# Variational shift of a surface bottleneck by tightening modes

## 1. Premises and conventions

One molecule and the surface atoms with which it interacts form a system of $N$ degrees of freedom at temperature $T$. Write $\beta = 1/k_\mathrm{B}T$ and $\hbar = h/2\pi$. The letter $k$ without the subscript B denotes a rate constant.

**P1. Mechanics.** The nuclei move classically on one potential-energy surface. Energies are measured from the potential minimum of the reactants.

**P2. Coordinates.** The reaction coordinate $s$ is a length, with constant mass $\mu$ and momentum $p_s$. It increases from the reactants (intact molecule) to the products (adsorbed fragments). There are $n$ transverse modes with mass-weighted coordinates $q_i$ and momenta $p_i$. The other $N-n-1$ degrees of freedom are spectators.

**P3. Barrier region.** In a window $s_- \le s \le s_+$, with $s_- < 0 < s_+$, the Hamiltonian is

$$H = \frac{p_s^2}{2\mu} + V(s) + \sum_{i=1}^{n}\left[\frac{p_i^2}{2} + \frac{\omega_i(s)^2 q_i^2}{2}\right] + H_\mathrm{sp}, \tag{1}$$

$$V(s) = E - \tfrac12 K s^2, \qquad \omega_i(s) = \omega_{i0}\,e^{bs}. \tag{2}$$

Here $K>0$ and $\omega_{i0}>0$, and $E$, $K$, $b$, $\omega_{i0}$ do not depend on $T$. The spectator Hamiltonian $H_\mathrm{sp}$ contains none of $s$, $p_s$, $q_i$, $p_i$. The constant $b = d\ln\omega_i/ds$ is an inverse length. For $b>0$ the modes tighten toward the products.

**P4. Equilibrium.** Phase space carries the measure $d\tau$, with one factor $dq\,dp/h$ for each degree of freedom, and the density

$$\rho = \frac{e^{-\beta H}}{Z_\mathrm{R}}.$$

The normalisation $Z_\mathrm{R}$ is the partition function of the reactant region $s<s_-$. It therefore does not depend on any choice made inside the window.

**P5. Reaction.** Each plane $s=\text{const}$ in the window separates reactants from products. A *reactive passage* is a piece of trajectory that enters the window at $s_-$ and next leaves it at $s_+$. The classical rate constant $k_\mathrm{cl}$ is the number of reactive passages per unit time in the density $\rho$.

**P6. Width of the window.** The window contains the point $s = nb\,k_\mathrm{B}T/K$.

**The saddle point.** The potential energy of the reaction coordinate and the transverse modes is

$$W(s,q) = V(s) + \tfrac12\sum_i \omega_i(s)^2 q_i^2 .$$

The conditions $\partial W/\partial q_i = \omega_i^2 q_i = 0$ give $q_i=0$. Then $\partial W/\partial s = -Ks = 0$ gives $s=0$. At this point the Hessian is diagonal, with entries $-K, \omega_{10}^2, \dots, \omega_{n0}^2$, of which one is negative. So $s=0$, $q=0$ is a first-order saddle point of height $E$, and its position does not depend on $b$.

## 2. One-way flux through a plane

Place a dividing plane at $s=s_\mathrm{d}$ inside the window. A phase point with velocity $p_s/\mu>0$ crosses it within a time $dt$ if it lies less than $(p_s/\mu)\,dt$ behind it. The number of forward crossings per unit time is therefore

$$k(s_\mathrm{d}) = \frac{1}{Z_\mathrm{R}}\int d\tau\; e^{-\beta H}\,\delta(s-s_\mathrm{d})\,\frac{p_s}{\mu}\,\theta(p_s), \tag{3}$$

where $\theta$ is the unit step function. Equation (3) defines the transition-state rate constant of that plane.

The delta function fixes $s$. At fixed $s$ the Hamiltonian (1) is a sum of terms in separate variables, so the integral factorises.

**Reaction coordinate.** Substitute $\varepsilon = p_s^2/2\mu$, so that $d\varepsilon = (p_s/\mu)\,dp_s$:

$$\frac1h\int_0^\infty \frac{p_s}{\mu}\,e^{-\beta p_s^2/2\mu}\,dp_s = \frac1h\int_0^\infty e^{-\beta\varepsilon}\,d\varepsilon = \frac{k_\mathrm{B}T}{h}. \tag{4}$$

The mass $\mu$ has dropped out.

**One transverse mode.** Apply the Gaussian integral $\int_{-\infty}^{\infty}e^{-ay^2/2}\,dy = \sqrt{2\pi/a}$ twice, with $a=\beta$ for the momentum and $a=\beta\omega_i^2$ for the coordinate:

$$Z_i(s) = \frac1h\sqrt{\frac{2\pi}{\beta}}\,\sqrt{\frac{2\pi}{\beta\,\omega_i(s)^2}} = \frac{k_\mathrm{B}T}{\hbar\,\omega_i(s)} = Z_i(0)\,e^{-bs}. \tag{5}$$

The dependence on $s$ comes from the coordinate integral. The thermal width of the mode is $\langle q_i^2\rangle^{1/2} = \sqrt{k_\mathrm{B}T}/\omega_i(s)$, so for $b>0$ the valley narrows as $e^{-bs}$ in each of the $n$ directions.

**Spectators.** They give a factor $Z_\mathrm{sp}$, which by P3 is the same on every plane.

Multiply the factors and write $s$ for the position of the plane from here on:

$$k(s) = \frac{k_\mathrm{B}T}{h}\,\frac{Z_\mathrm{sp}}{Z_\mathrm{R}}\left[\prod_{i=1}^n \frac{k_\mathrm{B}T}{\hbar\,\omega_i(s)}\right]e^{-\beta V(s)}. \tag{6}$$

The *saddle-point value* of the rate constant is $k(0)$. Divide (6) by it and insert (2):

$$\frac{k(s)}{k(0)} = \exp\!\left(\tfrac12\beta K s^2 - nbs\right). \tag{7}$$

The first term in the exponent is the gain in Boltzmann factor away from the barrier top. The second is the change in transverse phase-space volume. The first is quadratic in $s$ and the second is linear, so for $b\neq0$ the flux is not stationary at the saddle point.

## 3. The least flux is the best bound

1. Along a reactive passage $s(t)$ runs continuously from $s_-$ to $s_+$. By the intermediate-value theorem it crosses each plane of the window in the forward direction at least once.
2. The density $\rho$ is a function of $H$. By Liouville's theorem and conservation of energy it is stationary. Passages therefore make their *first* forward crossing of a given plane at the same rate at which they enter the window, which is $k_\mathrm{cl}$.
3. The integral (3) counts these first crossings. It also counts the later forward crossings of the same passages, and the forward crossings of trajectories that are not reactive passages. Call these two kinds *surplus crossings*. Their number is not negative.

Hence

$$k_\mathrm{cl} \le k(s) \qquad \text{for } s_-\le s\le s_+ . \tag{8}$$

The left side does not depend on the plane. The lowest bound that this family of planes supplies is the minimum of the right side,

$$k_\mathrm{var} = \min_s k(s) = k(s^*), \qquad k_\mathrm{cl}\le k_\mathrm{var}\le k(0). \tag{9}$$

The minimising plane $s^*$ is the *variational bottleneck*, and $k_\mathrm{var}$ is the canonical variational rate constant.

## 4. Free-energy profile

Define the Helmholtz free energy of the system confined to the plane $s$, with the motion along $s$ left out:

$$F(s) = V(s) - k_\mathrm{B}T\ln\!\left[Z_\mathrm{sp}\prod_i Z_i(s)\right]. \tag{10}$$

Equation (6) becomes

$$k(s) = \frac{k_\mathrm{B}T}{h\,Z_\mathrm{R}}\,e^{-\beta F(s)}. \tag{11}$$

The prefactor does not contain $s$, so the minimum of $k$ is the maximum of $F$.

By (5), $\ln Z_i(s) = \ln Z_i(0) - bs$. Each mode thus adds $k_\mathrm{B}T\,bs$ to the profile, and

$$F(s) = F(0) + nb\,k_\mathrm{B}T\,s - \tfrac12Ks^2 , \tag{12}$$

$$F(0) = E + k_\mathrm{B}T\sum_i\ln\frac{\hbar\omega_{i0}}{k_\mathrm{B}T} - k_\mathrm{B}T\ln Z_\mathrm{sp}.$$

No expansion in $s$ has been made: the logarithm turns the exponential law (2) into a linear term. The profile is the parabolic barrier plus a tilt proportional to $T$.

## 5. Position of the bottleneck and the rate factor

Differentiate (12):

$$F'(s) = nb\,k_\mathrm{B}T - Ks, \qquad F''(s) = -K<0 .$$

The profile is strictly concave, so its stationary point is its maximum. By P6 this point lies in the window. The bottleneck is at

$$\boxed{\,s^* = \frac{nb\,k_\mathrm{B}T}{K}\,} \tag{13}$$

Complete the square in (12):

$$F(s) = F(0) + \Delta - \tfrac12K(s-s^*)^2, \qquad \Delta = \tfrac12Ks^{*2} = \frac{(nb\,k_\mathrm{B}T)^2}{2K}. \tag{14}$$

The free-energy barrier exceeds its saddle-point value by $\Delta$. By (11) the ratio of the two rate constants is $e^{-\beta\Delta}$:

$$\boxed{\,\Gamma \equiv \frac{k_\mathrm{var}}{k(0)} = \exp\!\left(-\frac{n^2b^2\,k_\mathrm{B}T}{2K}\right)} \tag{15}$$

Equations (13) and (15) hold under P1–P6. For $b>0$, P6 reads $k_\mathrm{B}T \le Ks_+/(nb)$. Above this temperature $F'>0$ throughout the window, and the best plane of the window is its edge $s_+$.

### Consequences

- **Direction.** The shift has the sign of $b$. The bottleneck moves to the side on which the modes are stiffer.
- **Sign of the effect.** $\Gamma$ is even in $b$, and $\Gamma<1$ for $b\ne0$. Modes that loosen toward the products lower the rate by the same factor as modes that tighten at the same logarithmic rate.
- **Number of modes.** The tilt is proportional to $n$, and so is the displacement that it causes. Their product gives $\ln\Gamma\propto -n^2$.
- **Temperature and curvature.** Both $s^*$ and $\ln\Gamma$ are proportional to $T/K$. A hotter system or a flatter barrier has a larger shift and a smaller $\Gamma$.
- **Cancellations.** The height $E$, the mass $\mu$, the frequencies $\omega_{i0}$, the factors $Z_\mathrm{sp}$ and $Z_\mathrm{R}$, and Planck's constant are absent from (13) and (15).
- **Scale of the coordinate.** Put $s=\lambda\tilde s$ with $\lambda>0$. Then $\tilde K=\lambda^2K$ and $\tilde b=\lambda b$. The ratio $b^2/K$, and with it $\Gamma$, is unchanged, and $\tilde s^*=s^*/\lambda$ labels the same plane.
- **Recrossing.** By (9), $k_\mathrm{cl}/k(0)\le\Gamma$. At least a fraction $1-\Gamma$ of the forward crossings of the saddle-point plane are surplus crossings.

### Two equivalent forms

Define the thermal length of the barrier, $\sigma=\sqrt{k_\mathrm{B}T/K}$. Equations (11) and (14) give

$$k(s) = k_\mathrm{var}\,\exp\!\left[\frac{(s-s^*)^2}{2\sigma^2}\right], \qquad \Gamma = \exp\!\left(-\frac{s^{*2}}{2\sigma^2}\right). \tag{16}$$

The rate factor is thus fixed by the shift measured in units of $\sigma$. The flux is symmetric about $s^*$, so a plane at $2s^*$, if it lies in the window, carries the same flux as the saddle-point plane.

Equation (13) also gives $\ln\Gamma=-nbs^*/2$. With (2),

$$\Gamma = \left[\frac{\omega_i(0)}{\omega_i(s^*)}\right]^{n/2}. \tag{17}$$

The rate factor is the square root of the ratio of the transverse partition functions at the bottleneck and at the saddle point.

## 6. The shift as a balance of forces

Hamilton's equations for (1), with $d\omega_i^2/ds = 2b\,\omega_i^2$, give

$$\mu\ddot s = -\frac{\partial H}{\partial s} = Ks - b\sum_i\omega_i(s)^2q_i^2 . \tag{18}$$

For $b>0$ a displaced transverse mode pushes the system toward the reactants, whatever the sign of $q_i$.

Average (18) over the canonical distribution on the plane $s$. Equipartition gives $\langle\omega_i^2q_i^2\rangle=k_\mathrm{B}T$ for each mode, at any frequency. Therefore

$$\left\langle-\frac{\partial H}{\partial s}\right\rangle_s = Ks - nb\,k_\mathrm{B}T = -F'(s). \tag{19}$$

So $F$ is the potential of mean force along $s$. Each mode contributes the constant mean force $-b\,k_\mathrm{B}T$, and the barrier contributes $Ks$. The two balance at $s^*$, which reproduces (13).

For $b>0$ and $0<s<s^*$ the valley floor $V(s)$ already descends toward the products, while the mean force still points toward the reactants.

## 7. Energy, entropy and Arrhenius parameters

At fixed $s$ the entropy is $S=-\partial F/\partial T$ and the internal energy is $U=F+TS$. From (12),

$$S(s)-S(0) = -nb\,k_\mathrm{B}\,s, \qquad U(s)-U(0) = -\tfrac12Ks^2 . \tag{20}$$

The transverse modes do not appear in the energy difference, because each holds the mean energy $k_\mathrm{B}T$ on every plane. The tilt is entropic. At $s=s^*$,

$$U(s^*)-U(0) = -\Delta, \qquad -T\,[S(s^*)-S(0)] = 2\Delta . \tag{21}$$

The bottleneck lies lower in energy than the saddle point by $\Delta$. It costs $2\Delta$ in the entropy term, which leaves the net rise $\Delta$ of (14).

For any rate constant define the local activation energy and prefactor by

$$E_\mathrm{a} = -\frac{d\ln k}{d\beta}, \qquad A = k\,e^{\beta E_\mathrm{a}} .$$

Write (15) as

$$\ln k_\mathrm{var} = \ln k(0) - \frac{n^2b^2}{2K\beta}.$$

This expression includes the motion of $s^*$ with temperature. Differentiation with respect to $\beta$ gives

$$E_\mathrm{a}^\mathrm{var} = E_\mathrm{a}^{(0)} - \frac{n^2b^2}{2K\beta^2} = E_\mathrm{a}^{(0)} - \Delta , \tag{22}$$

where the superscript $(0)$ marks the saddle-point value. The ratio of the prefactors follows from their definition:

$$\frac{A^\mathrm{var}}{A^{(0)}} = \Gamma\,e^{-\beta\Delta} = \Gamma^2 . \tag{23}$$

The variational rate has the lower activation energy and is nevertheless the smaller rate. The lower activation energy raises it by $1/\Gamma$, and the prefactor lowers it by $\Gamma^2$.

## 8. Two extensions

### Unequal and non-exponential tightening

Replace the frequency law in (2) by the premise

$$\sum_i\ln\frac{\omega_i(s)}{\omega_{i0}} = Bs+\tfrac12Cs^2 ,$$

with constants $B$ and $C$. The frequencies enter (10) through this sum, so

$$F(s)-F(0) = B\,k_\mathrm{B}T\,s-\tfrac12\,(K-Ck_\mathrm{B}T)\,s^2 .$$

This is (12) with $nb$ replaced by $B$ and $K$ by $K-Ck_\mathrm{B}T$. If $K>Ck_\mathrm{B}T$ and the maximum lies in the window,

$$s^* = \frac{B\,k_\mathrm{B}T}{K-Ck_\mathrm{B}T}, \qquad \Gamma = \exp\!\left[-\frac{B^2k_\mathrm{B}T}{2(K-Ck_\mathrm{B}T)}\right]. \tag{24}$$

Exponential modes with individual constants $b_i$ have $B=\sum_ib_i$ and $C=0$. Tightening and loosening modes then offset one another, and for $B=0$ the bottleneck stays at the saddle point.

### Quantised transverse modes

Return to (2) and give the $n$ modes a common frequency $\omega_0e^{bs}$. As a new premise, keep (10) and (11), with classical motion along $s$, but replace (5) by the sum over oscillator levels:

$$Z_i(s) = \sum_{j=0}^\infty e^{-(2j+1)x} = \frac{1}{2\sinh x}, \qquad x(s) = \frac{\hbar\omega_0\,e^{bs}}{2k_\mathrm{B}T}.$$

Up to a constant the profile is $F_\mathrm{q}=V+nk_\mathrm{B}T\ln(2\sinh x)$. Since $dx/ds=bx$,

$$F_\mathrm{q}'(s) = -Ks+nb\,k_\mathrm{B}T\,x\coth x, \tag{25}$$

$$F_\mathrm{q}''(s) = -K+nb^2k_\mathrm{B}T\left(x\coth x-\frac{x^2}{\sinh^2x}\right).$$

A stationary point $s_\mathrm{q}$ therefore satisfies

$$s_\mathrm{q} = s^*\,x_\mathrm{q}\coth x_\mathrm{q}, \qquad x_\mathrm{q}=x(s_\mathrm{q}), \tag{26}$$

with $s^*$ from (13). To bound the new factor, use the partial-fraction expansion

$$x\coth x = 1+\sum_{j=1}^\infty\frac{2x^2}{x^2+\pi^2j^2}.$$

Each term is positive and smaller than $2x^2/\pi^2j^2$, and $\sum_j j^{-2}=\pi^2/6$. Hence $1<x\coth x<1+x^2/3$, and for $b\neq0$

$$0<\frac{s_\mathrm{q}}{s^*}-1<\frac{x_\mathrm{q}^2}{3}. \tag{27}$$

The same bound shows that $F_\mathrm{q}$ is strictly concave if

$$nb^2k_\mathrm{B}T\left(1+\frac{x^2}{3}\right)<K \tag{28}$$

throughout the window. A root of (26) in the window is then the maximum, and the rate factor is

$$\Gamma_\mathrm{q}=e^{-\beta[F_\mathrm{q}(s_\mathrm{q})-F_\mathrm{q}(0)]}. \tag{29}$$

For $b>0$, (25) gives $F_\mathrm{q}'>F'$ at every $s$. Integration from $0$ to $s^*$ gives $F_\mathrm{q}(s^*)-F_\mathrm{q}(0)>\Delta$, and the maximum $F_\mathrm{q}(s_\mathrm{q})$ is higher still. So $\Gamma_\mathrm{q}<\Gamma$. By (27) the classical position is recovered as $x_\mathrm{q}\to0$.

## 9. Numerical illustration: a model of CH₄ dissociating on Ni(100)

Gas and surface are both at $T$ = 900 K. Take $s$ as the extension of the breaking C–H bond beyond its saddle-point length. Take as tightening modes the coordinates that, in the free molecule, are the two translations parallel to the surface and the three rotations. Treat the remaining molecular vibrations and the nickel lattice as spectators.

All parameters in the following table are assumed. The results belong to this model and are not measured properties of methane or nickel.

| Assumed parameter | Value |
|---|---|
| Number of tightening modes, $n$ | 5 |
| Barrier curvature, $K$ | 4 eV/Å² |
| Tightening constant, $b$ | 1.5 Å⁻¹ |
| Mode quantum at the saddle point, $\hbar\omega_0$ | 30 meV |
| Half-width of the window, $s_+=-s_-$ | 0.4 Å |

The barrier height $E$ cancels from every ratio and needs no value.

**Position.** The thermal energy is $k_\mathrm{B}T$ = 77.6 meV. The modes push toward the reactants with a mean force of magnitude $nb\,k_\mathrm{B}T$ = 0.582 eV/Å. By (13) the barrier balances this force at

$s^*$ = 0.145 Å,

on the product side of the saddle point. This lies inside the window, so P6 is met. The thermal length is $\sigma$ = 0.139 Å. At the bottleneck each frequency is 1.24 times its saddle-point value.

Equations (12) and (20) split the free-energy profile into the parabolic barrier $V(s)-E$ and the linear entropy term $-T[S(s)-S(0)]$, plotted here with their sum $F(s)-F(0)$ for $T$ = 900 K, $n$ = 5, $K$ = 4 eV/Å² and $b$ = 1.5 Å⁻¹. The potential peaks at the saddle point $s=0$, but just beyond it the entropy term rises faster than the potential falls. The free energy therefore keeps rising until the two slopes cancel at $s^*$, where it lies $\Delta$ = 42.3 meV above its saddle-point value.

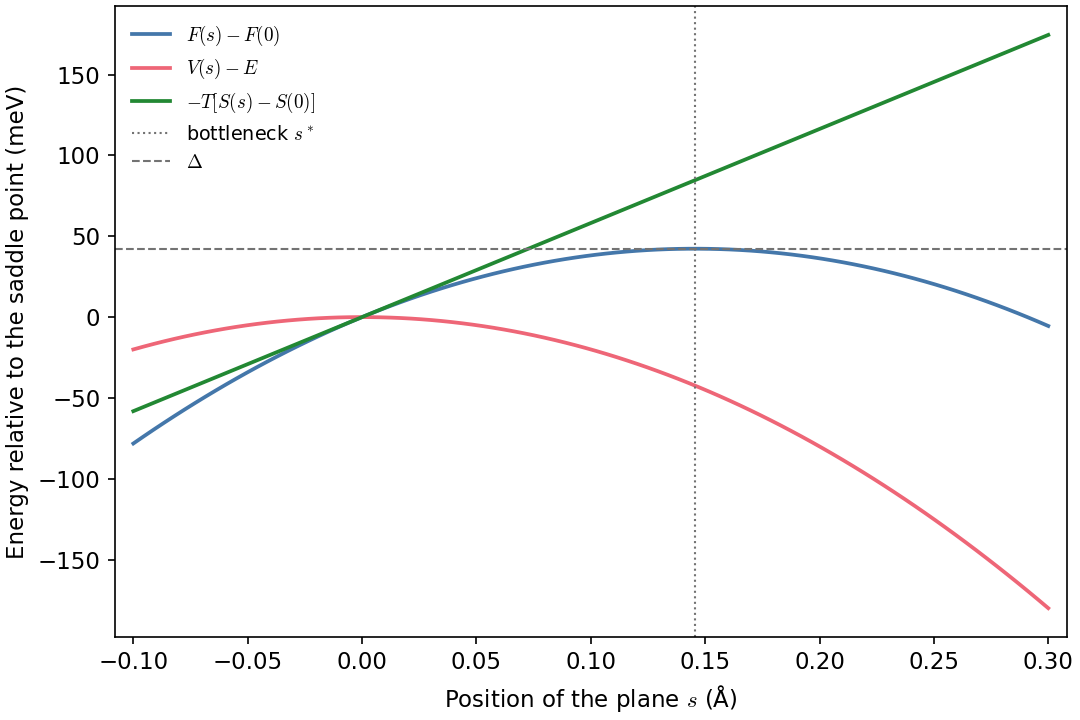

**Profile.** Equations (7), (12) and (20) give the following values, with energies in meV.

| $s$ (Å) | $V(s)-E$ | $-T[S(s)-S(0)]$ | $F(s)-F(0)$ | $k(s)/k(0)$ |
|---|---|---|---|---|
| −0.1 | −20 | −58.2 | −78.2 | 2.74 |
| 0 | 0 | 0 | 0 | 1 |
| 0.1 | −20 | 58.2 | 38.2 | 0.611 |
| 0.145 (bottleneck) | −42.3 | 84.6 | 42.3 | 0.580 |
| 0.2 | −80 | 116 | 36.3 | 0.626 |
| 0.3 | −180 | 175 | −5.50 | 1.07 |

**Rate.** The free-energy barrier rises by $\Delta$ = 42.3 meV, so that $\beta\Delta$ = 0.545. By (15),

$\Gamma$ = 0.580.

At least 42 % of the forward crossings of the saddle-point plane are surplus crossings. The dissociation probability per collision is the rate constant divided by the collision frequency of the molecule with the surface. That frequency does not depend on the dividing plane, so the transition-state estimate of the probability falls by the same factor $\Gamma$.

**Arrhenius parameters.** By (20) the entropy at the bottleneck is lower than at the saddle point by 1.09 $k_\mathrm{B}$. By (22) the activation energy is lower by 42.3 meV. By (23) the prefactor is multiplied by 0.336.

**Quantised modes.** The left side of (28) is largest at $s_+$, where it equals 0.909 eV/Å², less than $K$. The root of (26) is $s_\mathrm{q}$ = 0.148 Å, with $x_\mathrm{q}$ = 0.242. It exceeds $s^*$ by 1.94 %, within the bound of 1.95 % set by (27). Equation (29) gives $\Gamma_\mathrm{q}$ = 0.570, which is 1.7 % below the classical factor.

**Result.** With classical modes at 900 K, the bottleneck of the model lies 0.145 Å beyond the saddle point, and the variational rate constant is 0.580 times the saddle-point value.